\section{Lifetime of a flat pinned droplet: limits and scaling}

\subsection{Premises and dimensional analysis}

A residual droplet of density $\rho$ and volume $V$ rests on a horizontal, impermeable oxide. Its contact line stays pinned at radius $R$ until the liquid is gone. Its surface, of tension $\gamma$, keeps its equilibrium shape while the contact angle $\theta$, in radians, falls from $\theta_0$. The system is isothermal at temperature $T$. The vapour is ideal and dilute and moves through still gas by diffusion alone, with coefficient $D$. Its concentration $c$, in mass per volume, is $c_{\rm sat}\ll\rho$ at saturation and $c_\infty=Hc_{\rm sat}$ far away, where $H<1$ is the relative humidity. We write $\Delta c=c_{\rm sat}-c_\infty$, $\tau$ for time and $t$ for the lifetime.

The reference problem adds four premises: quasi-steady diffusion, equilibrium at the interface, no gravity, and no effect of curvature on saturation. The six quantities $t,R,\theta_0,\rho,D,\Delta c$ form three groups, $Dt/R^2$, $\rho/\Delta c$ and $\theta_0$. The evaporated mass per time, $Q$, is $DR\,\Delta c$ times a function of $\theta$, and $V$ is $R^3$ times another. The balance $\rho\,dV/d\tau=-Q$ therefore gives
\begin{equation}
t=\frac{\rho R^2}{D\,\Delta c}\,F(\theta_0),
\end{equation}
with a dimensionless function $F$.

\subsection{The flat limit}

For $\theta\ll1$ the droplet has the profile $h=\theta(R^2-r^2)/(2R)$ and the volume $V=\pi R^3\theta/4$, and the gas sees a disc in the plane $z=0$. The harmonic field that equals $c_{\rm sat}$ on the disc, carries no flux through the oxide and tends to $c_\infty$ is
\begin{equation}
c=c_\infty+\frac{2\Delta c}{\pi}\arcsin\frac{2R}{d_++d_-},
\qquad d_\pm=\sqrt{(r\pm R)^2+z^2}.
\label{eq:field}
\end{equation}
The flux $-D\,\partial_zc$ on the disc and its area integral are
\begin{equation}
j_0=\frac{2D\,\Delta c}{\pi\sqrt{R^2-r^2}},\qquad Q_0=4DR\,\Delta c.
\end{equation}
Since $Q_0$ is independent of $\theta$, the angle falls linearly in time and vanishes at
\begin{equation}
t_0=\frac{\pi\rho R^2\theta_0}{16D\,\Delta c}.
\label{eq:life}
\end{equation}

We now relax one premise at a time. If the concentration on the disc changes by $\delta c(r)$, Green's second identity, applied to the perturbation and the field \eqref{eq:field}, gives
\begin{equation}
\delta Q=\frac{1}{\Delta c}\int j_0\,\delta c\,dA .
\label{eq:green}
\end{equation}

\subsection{Contact angle}

Imposing saturation at $z=h$ is equivalent, to first order, to $\delta c=hj_0/D$ at $z=0$. The product $hj_0^2$ is uniform over the disc, and \eqref{eq:green} gives $Q\simeq Q_0(1+\theta/2\pi)$. The volume of the spherical cap,
\begin{equation}
V=\frac{\pi R^3}{6}\tan\frac{\theta}{2}\left(3+\tan^2\frac{\theta}{2}\right)
=\frac{\pi R^3\theta}{4}\left(1+\frac{\theta^2}{6}+\dots\right),
\end{equation}
has no first-order relative correction. Integrating $\rho\,dV/Q$ yields
\begin{equation}
\frac{t}{t_0}\simeq1-\frac{\theta_0}{4\pi},\qquad\theta_0\ll1 .
\end{equation}

For $\theta\to\pi$ the droplet is a sphere of radius $a\simeq R/(\pi-\theta)$ touching the oxide. The impermeable plane is equivalent to a mirror sphere, and successive images multiply the free-sphere rate $4\pi aD\,\Delta c$ by $1-\frac12+\frac13-\dots=\ln2$. Then $\rho a\,da/d\tau=-D\,\Delta c\ln2$, so that
\begin{equation}
F\simeq\frac{1}{2\ln2\,(\pi-\theta_0)^2},\qquad\theta_0\to\pi .
\end{equation}
The cap contains the disc, so $Q\ge Q_0$ by the maximum principle. Because $V/\theta$ increases with $\theta$, it follows that $t/t_0\le16/(3\pi)<2$ for $\theta_0\le\pi/2$. The crossover to the divergent regime, defined by $t=2t_0$, thus lies beyond the hemisphere.

\subsection{Build-up of the vapour field}

Let the gas be uniformly at $c_\infty$ when $\tau=0$. The governing group is the Fourier number
\begin{equation}
\mathrm{Fo}=\frac{Dt_0}{R^2}=\frac{\pi\rho\,\theta_0}{16\,\Delta c},
\end{equation}
which is independent of $R$. With Laplace variable $s$ and transformed rate $\tilde Q$, the excess concentration at distance $x\gg R$ is $\tilde Q\,e^{-x\sqrt{s/D}}/(2\pi Dx)$. For $x\ll\sqrt{D/s}$ this is the steady field plus a uniform offset $-\tilde Q\sqrt{s/D}/(2\pi D)$, which increases the driving difference. Hence $\tilde Q\simeq(Q_0/s)[1+(2R/\pi)\sqrt{s/D}]$, or
\begin{equation}
Q\simeq Q_0\left(1+\frac{2R}{\pi^{3/2}\sqrt{D\tau}}\right).
\end{equation}
Equating its time integral to the initial mass $Q_0t_0$ gives
\begin{equation}
\frac{t}{t_0}\simeq1-\frac{4}{\pi^{3/2}\sqrt{\mathrm{Fo}}},\qquad\mathrm{Fo}\gg1 .
\end{equation}

For $\mathrm{Fo}\ll1$ diffusion is one-dimensional, with flux $\Delta c\sqrt{D/(\pi\tau)}$, and the same balance gives $t/t_0\simeq4\,\mathrm{Fo}/\pi$. A rim strip of width $\sqrt{Dt}$ contributes a relative correction of order $\sqrt{Dt}/R$, that is, of order $\mathrm{Fo}$. The two leading asymptotes cross at $\mathrm{Fo}=\pi/4$, or $\theta_0=4\Delta c/\rho$.

\subsection{Interface kinetics}

Let the flux obey $j=k(c_{\rm sat}-c_s)$, where $k$ is a transfer velocity and $c_s$ the concentration at the surface. The governing group is the Damk\"ohler number $\mathrm{Da}=kR/D$.

For $\mathrm{Da}\ll1$ the flux is uniform to leading order. By a Hankel transform, a uniform flux raises the mean of $c_s$ above $c_\infty$ by
\begin{equation}
\frac{2jR}{D}\int_0^\infty\frac{J_1^2(u)}{u^2}\,du=\frac{8jR}{3\pi D},
\end{equation}
where $J_1$ is a Bessel function. The mean flux is therefore $k\,\Delta c/(1+8\,\mathrm{Da}/3\pi)$, and $t/t_0=Q_0/Q$ becomes
\begin{equation}
\frac{t}{t_0}\simeq\frac{4}{\pi\,\mathrm{Da}}+\frac{32}{3\pi^2},\qquad\mathrm{Da}\ll1 .
\end{equation}
The leading term is $t=\rho R\theta_0/(4k\,\Delta c)$, linear in $R$ and independent of $D$.

For $\mathrm{Da}\gg1$ we insert $\delta c=-j_0/k$ in \eqref{eq:green}. The integral of $j_0^2$ diverges logarithmically at the rim. It is cut off at a distance of order $D/k$, the single length in the boundary condition, and equals $(4D^2\Delta c^2/\pi)[\ln\mathrm{Da}+O(1)]$. Thus
\begin{equation}
\frac{t}{t_0}\simeq1+\frac{\ln\mathrm{Da}+O(1)}{\pi\,\mathrm{Da}},\qquad\mathrm{Da}\gg1 .
\end{equation}
The leading asymptotes cross at $\mathrm{Da}=4/\pi$, or $R_k=4D/(\pi k)$.

\subsection{Gravity}

With gravitational acceleration $g$ and the gas taken as weightless, define $\ell_c=\sqrt{\gamma/(\rho g)}$ and the Bond number $\mathrm{Bo}=b^2$, where $b=R/\ell_c$. For small slopes the Young--Laplace equation reads $\nabla^2h-h/\ell_c^2=\text{const}$. Its pinned solution, in modified Bessel functions, is
\begin{equation}
h=\theta\ell_c\,\frac{I_0(b)-I_0(r/\ell_c)}{I_1(b)},\qquad
V=\pi R^3\theta\,\frac{I_2(b)}{bI_1(b)} .
\end{equation}
The droplet is still flat, so $Q=Q_0$. The power series and the asymptotic expansions of $I_1$ and $I_2$ then give
\begin{equation}
\frac{t}{t_0}=\frac{4I_2(b)}{bI_1(b)}\simeq
\begin{cases}
1-\mathrm{Bo}/24, & b\ll1,\\[4pt]
\dfrac{4}{b}\left(1-\dfrac{3}{2b}\right), & b\gg1 .
\end{cases}
\end{equation}
At large $b$ the initial depth saturates at $\theta_0\ell_c$, and $t\propto R$. The leading asymptotes cross at $R_g=4\ell_c$.

\subsection{Humidity and curvature}

In nearly dry gas, \eqref{eq:life} gives $t_0\propto1/(1-H)\simeq1+H$. Near saturation we include Kelvin's law, which multiplies $c_{\rm sat}$ by $\exp(\ell_K\theta/R)$ for a flat cap. Here $\ell_K=2\gamma m/(\rho k_BT)$, with $m$ the molecular mass and $k_B$ Boltzmann's constant. For $\ell_K\theta_0/R\ll1$ the mass balance becomes
\begin{equation}
\frac{d\theta}{d\tau}=-\frac{\theta_0}{t_0}\left(1+\mathrm{Ke}\,\frac{\theta}{\theta_0}\right),
\qquad\mathrm{Ke}=\frac{\ell_K\theta_0}{R(1-H)},
\end{equation}
which integrates to
\begin{equation}
\frac{t}{t_0}=\frac{\ln(1+\mathrm{Ke})}{\mathrm{Ke}}\simeq
\begin{cases}
1-\mathrm{Ke}/2, & \mathrm{Ke}\ll1,\\[4pt]
(\ln\mathrm{Ke}+1/\mathrm{Ke})/\mathrm{Ke}, & \mathrm{Ke}\gg1 .
\end{cases}
\end{equation}
The ratio $t_0/\mathrm{Ke}$ is independent of $H$. The divergence as $1/(1-H)$ therefore turns logarithmic around $\mathrm{Ke}=1$, where $1-H=\ell_K\theta_0/R$.

\subsection{A droplet on oxide in humid air}

Take $R=50\,\mu\mathrm{m}$, $H=40\,\%$ and $g=9.8\,\mathrm{m/s^2}$. Water is represented by a model liquid with $m=18\,\mathrm{amu}$ and the assumed parameters $\rho=1000\,\mathrm{kg/m^3}$, $\gamma=0.07\,\mathrm{N/m}$, $c_{\rm sat}=0.02\,\mathrm{kg/m^3}$, $D=25\,\mathrm{mm^2/s}$, $k=100\,\mathrm{m/s}$, $T=295\,\mathrm{K}$ and $\theta_0=0.1$. The model droplet is initially $2.5\,\mu\mathrm{m}$ high and has $t_0=0.164\,\mathrm{s}$, against $0.0982\,\mathrm{s}$ in dry gas. The table lists the model's groups, leading corrections and crossovers; the kinetic correction is the logarithmic term alone.

\begin{center}
\begin{tabular}{llll}
\hline
Group & Value & Term in $t/t_0-1$ & Crossover\\
\hline
$\theta_0$ & $0.1$ & $-0.0080$ & $\theta_0>\pi/2$\\
$\mathrm{Fo}$ & $1640$ & $-0.018$ & $\theta_0=4.8 \times 10^{-5}$\\
$\mathrm{Da}$ & $200$ & $0.0084$ & $R_k=0.32\,\mu\mathrm{m}$\\
$\mathrm{Bo}$ & $3.5 \times 10^{-4}$ & $-1.5 \times 10^{-5}$ & $R_g=11\,\mathrm{mm}$\\
$\mathrm{Ke}$ & $3.4 \times 10^{-6}$ & $-1.7 \times 10^{-6}$ & $1-H=2.1 \times 10^{-6}$\\
\hline
\end{tabular}
\end{center}

Each listed term is below 2 per cent in magnitude, and the build-up of the vapour field gives the largest. Under the stated premises, \eqref{eq:life} holds for $\Delta c/\rho\ll\theta_0\ll1$, $R_k\ll R\ll R_g$ and $1-H\gg\ell_K\theta_0/R$. The model droplet lies more than two decades from either end of this range of radii, inside which the lifetime scales as $R^2$.

The plot below shows $t/t_0$ against $R$ for the model liquid, with kinetics alone in its small-$\mathrm{Da}$ form, with gravity alone, and from the leading asymptotes. The asymptotes bend at $R_k=0.32\,\mu\mathrm{m}$ and $R_g=11\,\mathrm{mm}$, which bound the plateau $t\simeq t_0$ where the model droplet lies; far outside it $t/t_0$ falls as $1/R$, so that $t\propto R$. The small-$\mathrm{Da}$ form holds only for $R\ll R_k$, and when continued to larger radii it levels off at $32/(3\pi^2)$ instead of 1.

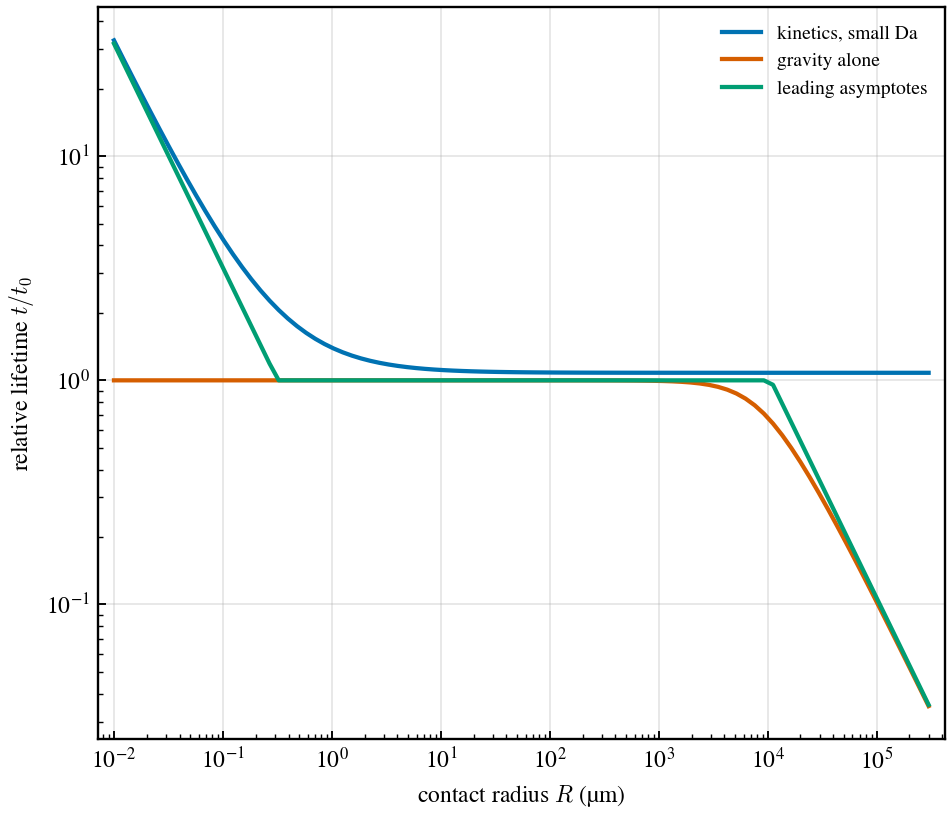

